\section*{Continuous Gibbs paradox for non-orthogonal internal states}

\subsection*{Statement}

Let $\rho_i$ be density operators on a finite-dimensional internal space, with weights $p_i>0$ and $\sum_i p_i=1$, and let $\rho=\sum_i p_i\rho_i$. With $S(\rho)=-k\,\mathrm{Tr}\,\rho\ln\rho$ and $H(p)=-\sum_i p_i\ln p_i$,
\begin{equation}
\sum_i p_iS(\rho_i)\;\le\; S(\rho)\;\le\;\sum_i p_iS(\rho_i)+kH(p).
\label{bounds}
\end{equation}
The upper bound is reached if and only if the supports of the $\rho_i$ are mutually orthogonal.

Two ideal gases have the same temperature, the same number of atoms and the same volume. All atoms of the first are in the pure internal state $|a\rangle$, all atoms of the second in $|b\rangle$, and the overlap is $s=\langle a|b\rangle$. When the partition between them is removed, the entropy per atom rises in the limit of many atoms by
\begin{equation}
\Delta s=k\,h\!\left(\frac{1+|s|}{2}\right),\qquad h(x)=-x\ln x-(1-x)\ln(1-x).
\label{main}
\end{equation}
This runs continuously from $k\ln2$ at $s=0$ to $0$ at $|s|=1$.

\subsection*{Spin-polarised atomic hydrogen}

The model gas consists of hydrogen atoms in the electronic ground state, without interactions, recombination or spin relaxation. There is no magnetic field and the hyperfine coupling is set to zero, so the four states of electron and proton spin are degenerate. The gas is non-degenerate: $n\Lambda^3\ll1$, with number density $n$ and thermal wavelength $\Lambda$.

Let the electron spins of the two gases point along directions at an angle $\theta$, $0\le\theta\le\pi$, and let all protons share one spin state. With the first direction as $z$ axis and a suitable choice of the $x$ axis,
\begin{equation}
|a\rangle=|\!\uparrow\rangle,\qquad |b\rangle=\cos\tfrac{\theta}{2}|\!\uparrow\rangle+\sin\tfrac{\theta}{2}|\!\downarrow\rangle ,\qquad |s|=\cos\tfrac{\theta}{2}.
\end{equation}
Since $(1+\cos\frac{\theta}{2})/2=\cos^2\frac{\theta}{4}$, equation (\ref{main}) becomes
\begin{equation}
\Delta s=k\,h\!\left(\cos^2\tfrac{\theta}{4}\right),\qquad
\frac{d\,\Delta s}{d\theta}=\frac{k}{2}\,\sin\tfrac{\theta}{2}\;\mathrm{artanh}\!\left(\cos\tfrac{\theta}{2}\right).
\end{equation}
The derivative is positive for $0<\theta<\pi$, so the mixing entropy grows steadily with the angle. If the proton spins are polarised along the same axes as the electron spins of their gas, the overlap is the product of two equal factors, $|s|=\cos^2\frac{\theta}{2}$. The overlap is then smaller at each angle between $0$ and $\pi$, and the mixing entropy is larger.

How does the mixing entropy pass from zero for equal polarisations to its full value for opposite ones? The figure shows $\Delta s/k$ against $\theta/\pi$ in the limit of many atoms, for equal amounts of the two gases at the same temperature and density. Both curves rise without a jump to $\ln2$, and the curve with polarised protons lies higher at all angles in between.

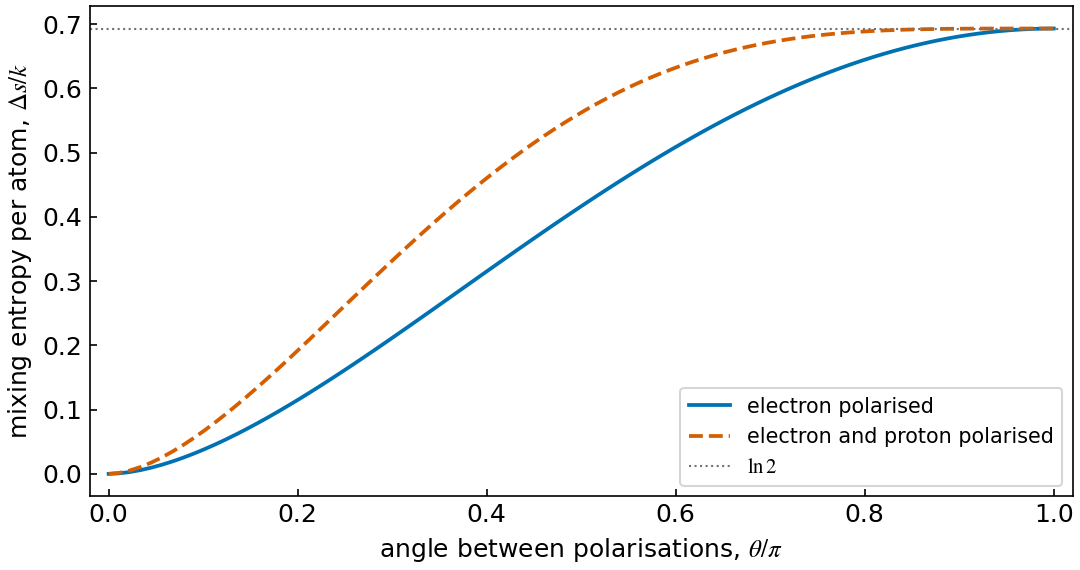

\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ & $|s|$, electron & $\Delta s/k$, electron & $N_A\Delta s$, electron & $\Delta s/k$, electron\\
 & polarised & polarised & in J/(mol K) & and proton polarised\\
\hline
$0$ & 1 & 0 & 0 & 0\\
$\pi/3$ & 0.866 & 0.246 & 2.04 & 0.377\\
$\pi/2$ & 0.707 & 0.416 & 3.46 & 0.562\\
$2\pi/3$ & 0.500 & 0.562 & 4.68 & 0.662\\
$\pi$ & 0 & 0.693 & 5.76 & 0.693\\
\hline
\end{tabular}
\end{center}

Reversible isothermal restoration of the two separate gases costs the work $T\Delta s$ per atom. For electron polarisations at a right angle and $T=300$ K this is 1040 J per mole of atoms.

\subsection*{First derivation: density operators and counting}

\paragraph{Lower bound.} Let $f(x)=-x\ln x$ with $f(0)=0$; $f$ is concave on $[0,1]$. Let $|k\rangle$ be an eigenbasis of $\rho$ with eigenvalues $r_k$, and $|ij\rangle$ an eigenbasis of $\rho_i$ with eigenvalues $\lambda_{ij}$, zero eigenvalues included. Then
\begin{equation}
r_k=\sum_{ij}p_i\,|\langle k|ij\rangle|^2\,\lambda_{ij},\qquad \sum_{ij}p_i\,|\langle k|ij\rangle|^2=1 .
\end{equation}
Jensen's inequality gives $f(r_k)\ge\sum_{ij}p_i|\langle k|ij\rangle|^2f(\lambda_{ij})$. The sum over $k$ removes the squared overlaps, and the left inequality of (\ref{bounds}) follows.

\paragraph{A trace inequality.} Let $A$ and $B$ be positive semidefinite operators and $Q=A+B$. From $\ln r-\ln a=\int_0^\infty[(a+t)^{-1}-(r+t)^{-1}]\,dt$ for positive numbers one obtains
\begin{equation}
\mathrm{Tr}\,A(\ln Q-\ln A)=\int_0^\infty \mathrm{Tr}\,A\left[(A+t)^{-1}-(Q+t)^{-1}\right]dt\;\ge\;0 .
\label{trace}
\end{equation}
The logarithms are taken on the supports; the support of $A$ lies within that of $Q$. The integrand is non-negative because $A+t\le Q+t$ implies $(Q+t)^{-1}\le(A+t)^{-1}$. The bracket equals $(A+t)^{-1}B(Q+t)^{-1}$, so $t^2$ times the integrand tends to $\mathrm{Tr}\,AB$ as $t\to\infty$. If $\mathrm{Tr}\,AB>0$, the integral is therefore positive. If $\mathrm{Tr}\,AB=0$, then $AB=0$ and the integrand vanishes. Equality in (\ref{trace}) thus holds if and only if $A$ and $B$ have orthogonal supports.

\paragraph{Upper bound.} Put $A_i=p_i\rho_i$. Since $\rho=\sum_iA_i$ and $-\sum_i\mathrm{Tr}\,A_i\ln A_i=H(p)+\sum_ip_iS(\rho_i)/k$,
\begin{equation}
H(p)+\frac1k\sum_ip_iS(\rho_i)-\frac1kS(\rho)=\sum_i\mathrm{Tr}\,A_i(\ln\rho-\ln A_i)\ge0 .
\end{equation}
Each term has the form (\ref{trace}) with $B=\sum_{j\ne i}p_j\rho_j$. The sum vanishes if and only if each $\rho_i$ has support orthogonal to all the others. This proves (\ref{bounds}) and its equality condition.

\paragraph{Entropy of the gas.} Let the total number of atoms $N$ be even and the total volume $V$. In the non-degenerate gas the atoms occupy distinct translational orbitals. Different sets of occupied orbitals are orthogonal, so the total entropy is the translational entropy plus the mean internal entropy for a given set. The translational part follows the Sackur--Tetrode formula
\begin{equation}
S_{\rm tr}(N,V)=Nk\left[\ln\frac{V}{N\Lambda^3}+\frac52\right].
\end{equation}
Before mixing it is $2S_{\rm tr}(N/2,V/2)=S_{\rm tr}(N,V)$, the same as afterwards. The internal entropy is zero before mixing, because the side on which an orbital lies fixes its internal state.

After mixing, the internal states are degenerate and each assignment of $N/2$ states $|a\rangle$ and $N/2$ states $|b\rangle$ to the occupied orbitals is equally likely. Let $\omega$ be the uniform mixture of these assignments. Its reduced state on each orbital is $\rho=\frac12(|a\rangle\langle a|+|b\rangle\langle b|)$, and subadditivity of the entropy gives $S(\omega)\le NS(\rho)$.

For the other direction, expand $\rho^{\otimes N}$ into its $2^N$ equally weighted products. Those with equally many $a$ and $b$ add up to $P\omega$, where
\begin{equation}
P=2^{-N}\binom{N}{N/2}\ge\frac1{N+1},
\end{equation}
since the central binomial coefficient is the largest of $N+1$ coefficients with sum $2^N$. Inequality (\ref{trace}) with $A=P\omega$ and $Q=\rho^{\otimes N}$ yields
\begin{equation}
S(\omega)\ge-k\,\mathrm{Tr}\,\omega\ln\rho^{\otimes N}+k\ln P= NS(\rho)+k\ln P .
\end{equation}
Hence
\begin{equation}
S(\rho)-\frac{k\ln(N+1)}{N}\le\frac{S(\omega)}{N}\le S(\rho),
\end{equation}
and the mixing entropy per atom tends to $S(\rho)$ as $N\to\infty$.

\paragraph{Eigenvalues.} The operator $\rho$ has at most two non-zero eigenvalues $\lambda_\pm$. They satisfy
\begin{equation}
\lambda_++\lambda_-=1,\qquad \lambda_+^2+\lambda_-^2=\mathrm{Tr}\,\rho^2=\frac{1+|s|^2}{2}.
\end{equation}
So $(\lambda_+-\lambda_-)^2=2\,\mathrm{Tr}\,\rho^2-1=|s|^2$ and $\lambda_\pm=(1\pm|s|)/2$. Insertion in $S(\rho)$ gives (\ref{main}).

\subsection*{Second derivation: reversible heat and the second law}

Here entropy differences are defined by reversible heat divided by temperature. Three operations on a dilute gas with degenerate internal states are admitted. An internal state can be rotated unitarily without heat or work. Orthogonal internal states can be told apart by semipermeable walls. Partitions between gases can be removed or inserted. The macroscopic state of a gas is taken to be fixed by $N$, $V$, $T$ and the one-atom internal density operator.

\paragraph{Entropy of a mixed internal state.} Rotations connect all pure internal states, so pure gases with equal $N$, $V$ and $T$ have equal entropy. Let $\sigma(\rho)$ be the entropy per atom of a gas in state $\rho$, minus that of a pure gas with the same $N$, $V$ and $T$.

Start with a pure gas of $N$ atoms in $V$. Insert partitions that cut off volumes $\lambda_kV$ with $\lambda_kN$ atoms each, where $\lambda_k$ are the non-zero eigenvalues of $\rho$. Rotate the atoms in compartment $k$ to the eigenvector $|e_k\rangle$. These steps are reversible and exchange no heat. Now replace the partitions by semipermeable walls: gas $k$ is enclosed by walls that stop $|e_k\rangle$ and transmit the other eigenvectors. Each wall feels the partial pressure of the one component it stops. Let each component expand isothermally and reversibly to the full volume. The energy of an ideal gas is unchanged at constant $T$, so the heat absorbed equals the work done:
\begin{equation}
Q=\sum_k\int_{\lambda_kV}^{V}\frac{\lambda_kNkT}{V'}\,dV'=-NkT\sum_k\lambda_k\ln\lambda_k .
\end{equation}
The final gas has internal state $\sum_k\lambda_k|e_k\rangle\langle e_k|=\rho$. Therefore
\begin{equation}
\sigma(\rho)=\frac{Q}{NT}=kH(\lambda).
\label{sigma}
\end{equation}
This is the function $S(\rho)$ of the statement, reached from heat.

\paragraph{The two polarised gases.} Choose the phase of $|b\rangle$ so that $\langle a|b\rangle=|s|$. For $|s|<1$ there are orthonormal vectors $|e_\pm\rangle\propto|a\rangle\pm|b\rangle$ with
\begin{equation}
|a\rangle=\sqrt{\tfrac{1+|s|}{2}}\,|e_+\rangle+\sqrt{\tfrac{1-|s|}{2}}\,|e_-\rangle,\qquad
|b\rangle=\sqrt{\tfrac{1+|s|}{2}}\,|e_+\rangle-\sqrt{\tfrac{1-|s|}{2}}\,|e_-\rangle .
\end{equation}
In the equal mixture the cross terms cancel. The mixed gas is thus the same as one with fractions $(1\pm|s|)/2$ of atoms in $|e_\pm\rangle$. Before mixing both gases are pure and have density $N/V$; a rotation of the second into $|a\rangle$ makes them one pure gas. The entropy rise per atom is $\sigma(\rho)$, and (\ref{sigma}) gives (\ref{main}). For $|s|=1$ the mixed gas is pure and the rise is zero.

\paragraph{Lower bound.} Place gases in states $\rho_i$ side by side, with $p_iN$ atoms in $p_iV$ at a common temperature, and isolate the whole. When the partitions are removed, the ideal gas keeps its temperature and the internal state becomes $\rho$. The second law requires $\sum_ip_i\sigma(\rho_i)\le\sigma(\rho)$.

\paragraph{Upper bound.} Write each $\rho_i$ as a mixture of its eigenvectors with non-zero eigenvalues $\lambda_{ij}$. Altogether $\rho$ is a mixture of $m$ pure states $|v_\alpha\rangle$ with weights $q_\alpha=p_i\lambda_{ij}$, and
\begin{equation}
kH(q)=kH(p)+\sum_ip_i\sigma(\rho_i).
\end{equation}
Consider an auxiliary gas with $m$ degenerate internal states and the density matrix $G_{\alpha\beta}=\sqrt{q_\alpha q_\beta}\,\langle v_\alpha|v_\beta\rangle$. With $M=\sum_\alpha\sqrt{q_\alpha}\,|v_\alpha\rangle\langle\alpha|$ one has $\rho=MM^\dagger$ and $G=M^\dagger M$. These share their non-zero eigenvalues, so $\sigma(G)=\sigma(\rho)$ by (\ref{sigma}).

Divide this gas into $m$ equal portions and multiply state $\alpha$ in portion $l$ by the phase factor $e^{2\pi il\alpha/m}$, a rotation that leaves the entropy unchanged. Then mix the portions. The average over $l$ cancels each element of $G$ with $\alpha\ne\beta$ and leaves the diagonal matrix of the $q_\alpha$. The lower bound, applied to this mixing, gives
\begin{equation}
\sigma(\rho)=\sigma(G)\le kH(q)=kH(p)+\sum_ip_i\sigma(\rho_i).
\label{upper}
\end{equation}

\paragraph{Equality.} If the supports are orthogonal, the $q_\alpha$ are the non-zero eigenvalues of $\rho$ and (\ref{upper}) is an equality. Otherwise two vectors $|v_\alpha\rangle$, $|v_\beta\rangle$ from different $\rho_i$ have an overlap $u\neq0$. Let $w=q_\alpha+q_\beta$ and $x=q_\alpha/w$, and let $\tau$ be the mixture of these two vectors with weights $x$ and $1-x$. The determinant of $\tau$ in a two-dimensional space that contains both vectors shows that its eigenvalues $\lambda$ and $1-\lambda$ obey
\begin{equation}
\lambda(1-\lambda)=x(1-x)\left(1-|u|^2\right)<x(1-x).
\end{equation}
Since $h$ is symmetric about $\frac12$ and increases on $[0,\frac12]$, $h(\lambda)<h(x)$. Replace the two vectors by the eigenvectors of $\tau$ and apply (\ref{upper}) to the new set of pure states. Its weights have an entropy smaller than $H(q)$ by $w[h(x)-h(\lambda)]$. Hence $\sigma(\rho)<kH(q)$, and the upper bound is not reached.

\subsection*{What each route assumes}

Both routes assume ideal, non-degenerate gases at equal temperature and density, degenerate internal states, and no process that changes the internal states during mixing. The internal space is finite-dimensional.

The first route assumes the statistical definition of entropy, occupation of distinct orbitals with equal probability for all assignments of the internal states, and subadditivity. It needs neither semipermeable walls nor the second law. Its result for the gas comes with a bound for finite $N$: the internal entropy per atom differs from $S(\rho)$ by at most $k\ln(N+1)/N$.

The second route assumes the second law, the ideal-gas pressure of each component, reversible rotations, and walls that separate any set of orthogonal internal states. It also assumes that the one-atom density operator fixes the internal part of the macroscopic state. This premise, which identifies the mixture of $|a\rangle$ and $|b\rangle$ with a mixture of $|e_+\rangle$ and $|e_-\rangle$, replaces the counting of assignments. The formula $-k\,\mathrm{Tr}\,\rho\ln\rho$ is there a result and not a definition.